# Refractive index at an absorption edge

The absorption coefficient $\mu=N\sigma$ is found from the intensity that a film transmits, and the real part of the refractive index $n$ from the phase shift of the wave. Causality ties them together through the Kramers–Kronig relations: absorption at energies above $E$ raises $\operatorname{Re}n$ at $E$, absorption below lowers it, and nearby absorption counts most. The example is a model solid with an edge at $E_0=100$ eV, drawn for three damping rates $\gamma$.

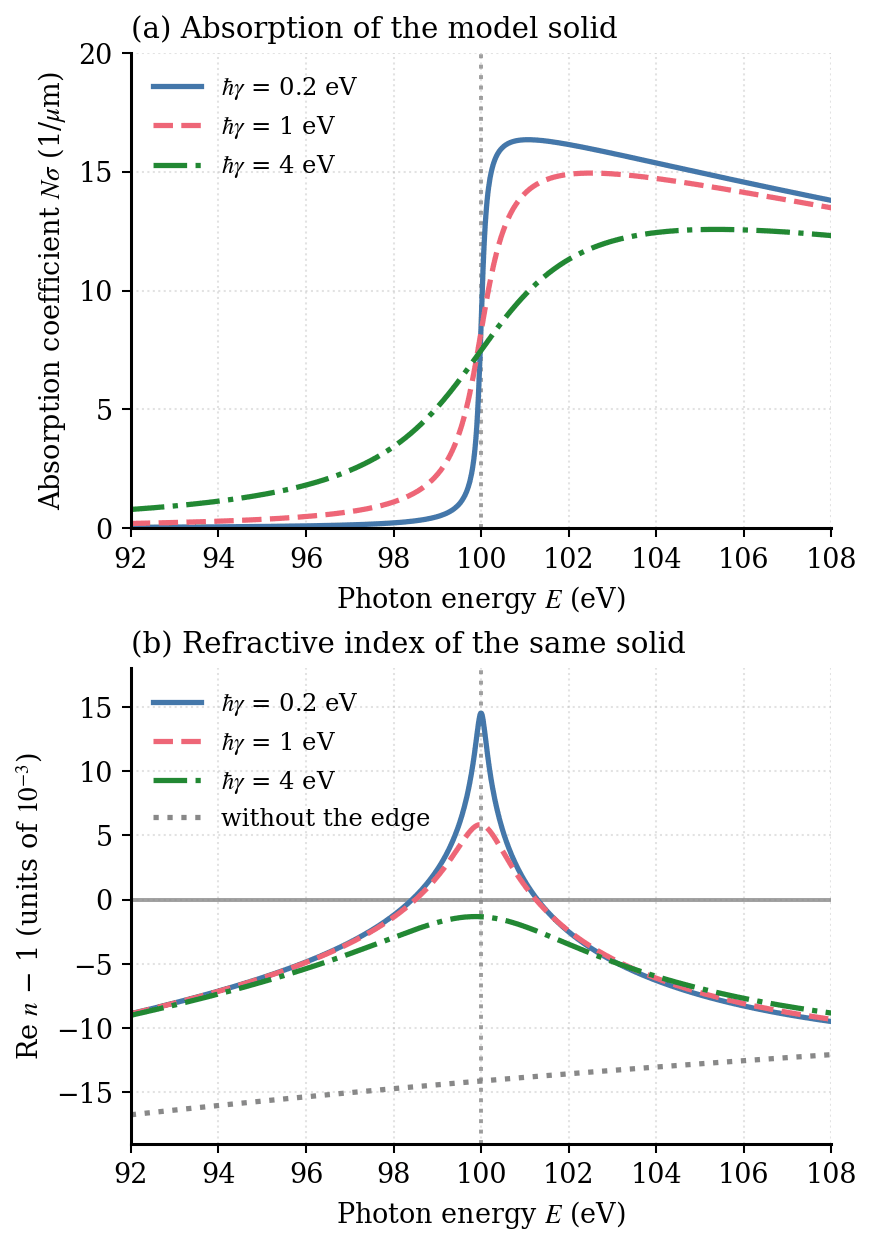

## From step to peak

At the edge, strong absorption lies on the upper side with little below to cancel it. Its contributions vary as the inverse of the energy distance, so they add up to a logarithm, which damping cuts off. For weak damping, raising the rate from $\gamma_1$ to $\gamma_2$ therefore lowers the index peak by

$$
\Delta n\simeq\frac{1}{\pi}\,\frac{\hbar c\,\Delta\mu}{2E_0}\,\ln\frac{\gamma_2}{\gamma_1},
$$

where $\Delta\mu$ is the height of the undamped absorption step.

Panel (a) supplies $\Delta\mu$. The falling part of the blue curve, extended back to the vertical line, meets it near $17\ \mu\mathrm{m}^{-1}$. With $\hbar c=0.1973$ eV µm, the fraction $\hbar c\,\Delta\mu/(2E_0)$ is 0.0168. Between the blue and the red dashed curve $\gamma$ grows fivefold, which gives $\Delta n\simeq0.0086$. The vertical distance between their summits in panel (b) agrees with this within reading accuracy.

## Effect on the transparent side

At 96 eV the blue curve in (a) almost touches zero, yet in (b) it runs far above the dotted line for the solid without the edge. That gap is the work of absorption at higher energies, which a photon of 96 eV can barely excite.

The model contains only this edge and four valence electrons, so its index is not that of a real element. The logarithm also requires a net step in absorption. In free atomic hydrogen, the spectral lines crowding below the ionization threshold cancel it.